Detector exponent and beam ratio from phase-averaged interference

Problem. Two coherent beams of equal polarisation and intensity ratio z ≤ 1 add to a field E ∝ 1 + √z exp(iθ), with θ swept uniformly over a period. A model detector responds instantly, without background, in proportion to |E|ᵖ, p > 0. Its mean signal is divided by that of the first beam alone. The readings, made up for this exercise, have independent standard errors σ₁, σ₂:

Equal beams: R₁ = 4.25 ± 0.04
Second beam attenuated: R₂ = 2.21 ± 0.02

Find p, the attenuated ratio z, and their errors.

Euler integral. With (a)ₖ = a(a+1)…(a+k−1), (a)₀ = 1 and c ≠ 0, −1, −2, …, define

F(a,b;c;z) = Σₖ (a)ₖ(b)ₖ zᵏ/[(c)ₖ k!], k ≥ 0, |z| < 1.

Powers take principal values. For Re c > Re b > 0 the beta integral gives

(b)ₖ/(c)ₖ = N ∫₀¹ t^(b+k−1) (1−t)^(c−b−1) dt, N = Γ(c)/[Γ(b)Γ(c−b)].

The series Σₖ (a)ₖ(zt)ᵏ/k! = (1−zt)^(−a) converges uniformly in t, so

F(a,b;c;z) = N ∫₀¹ t^(b−1) (1−t)^(c−b−1) (1−zt)^(−a) dt.

Gauss sum. Let also Re(c−a−b) > 0. At z = 1 the terms of F/Γ(c) are O(k^(Re(a+b−c)−1)), locally uniformly in the parameters, so the series converges. As z → 1 from below, Abel's theorem applies to the series and dominated convergence to the integral, which becomes a beta integral:

F(a,b;c;1) = Γ(c)Γ(c−a−b)/[Γ(c−a)Γ(c−b)]. (1)

Divided by Γ(c), both sides are analytic throughout Re(c−a−b) > 0; the identity theorem removes the condition Re c > Re b > 0. For a = −n, n = 0, 1, 2, …, this is the Chu–Vandermonde sum

F(−n,b;c;1) = (c−b)ₙ/(c)ₙ. (2)

Forward model. Put s = p/2 and J = |1 + √z exp(iθ)|². For z < 1, expand (1 + √z exp(iθ))ˢ binomially. Parseval's theorem gives the phase average

M(s,z) = ⟨Jˢ⟩ = Σₖ [(−s)ₖ/k!]² zᵏ = F(−s,−s;1;z). (3)

Here c−a−b = 1+2s > 0, so continuity and (1) give

G(s) = ⟨|1 + exp(iθ)|ᵖ⟩ = Γ(1+2s)/Γ(1+s)². (4)

By (2), G(n) = (2n)!/(n!)²: responses linear, quadratic and cubic in intensity give 2, 6 and 20.

Inversion. The digamma function ψ = Γ′/Γ increases on the positive axis, hence

A = dG/ds = 2G[ψ(1+2s) − ψ(1+s)] > 0.

Since G(0) = 1 and G(n) is unbounded, R₁ > 1 fixes a unique s. The coefficients in (3) are non-negative, so M rises with z from 1 to G, and 1 < R₂ < R₁ fixes a unique z. Solving G(s) = R₁ and then M(s,z) = R₂ numerically gives s = 1.700 and z = 0.399.

Errors. To first order in the data errors,

δR₁ = A δs, δR₂ = B δs + C δz,

with B = ∂M/∂s = ⟨Jˢ ln J⟩ and, differentiating (3) termwise, C = ∂M/∂z = s²F(1−s,1−s;2;z). At the solution A = 4.82, B = 1.58, C = 3.18. Inverting,

δp = 2δR₁/A, δz = [δR₂ − (B/A)δR₁]/C.

Independence of the readings gives the standard errors and correlation coefficient

σ(p) = 2σ₁/A,
σ(z) = √[σ₂² + (Bσ₁/A)²]/C,
ρ = −Bσ₁/[AC σ(z)].

Result.

p = 3.401 ± 0.017, z = 0.399 ± 0.008, ρ = −0.55.

The correlation is negative: a high R₁ raises the inferred exponent, and a weaker second beam then accounts for R₂. The response is not an integer power of intensity within these errors, since R₁ lies 44 standard errors below the nearest such value, G(2) = 6.

How do the two readings single out one exponent and one beam ratio? The plot shows the mean signal M(p/2, z) against z for the inferred p = 3.401 and for p = 2 and 4, the responses linear and quadratic in intensity, which end at 2 and 6 for equal beams. Only the inferred curve ends at R₁ = 4.25, and because it rises monotonically it crosses R₂ = 2.21 just once, at z = 0.399.

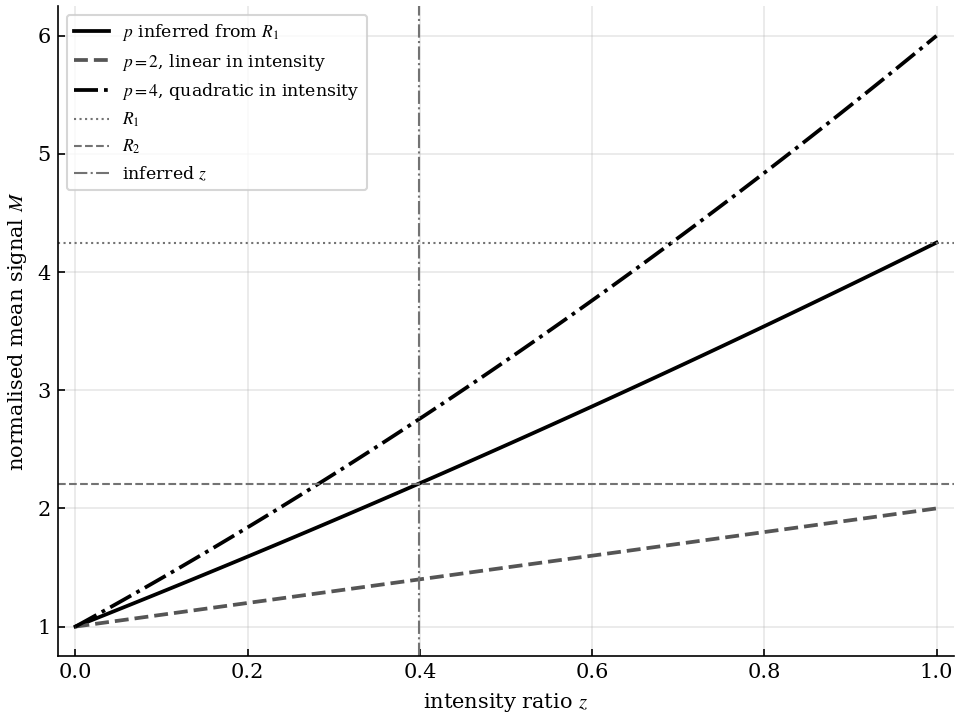

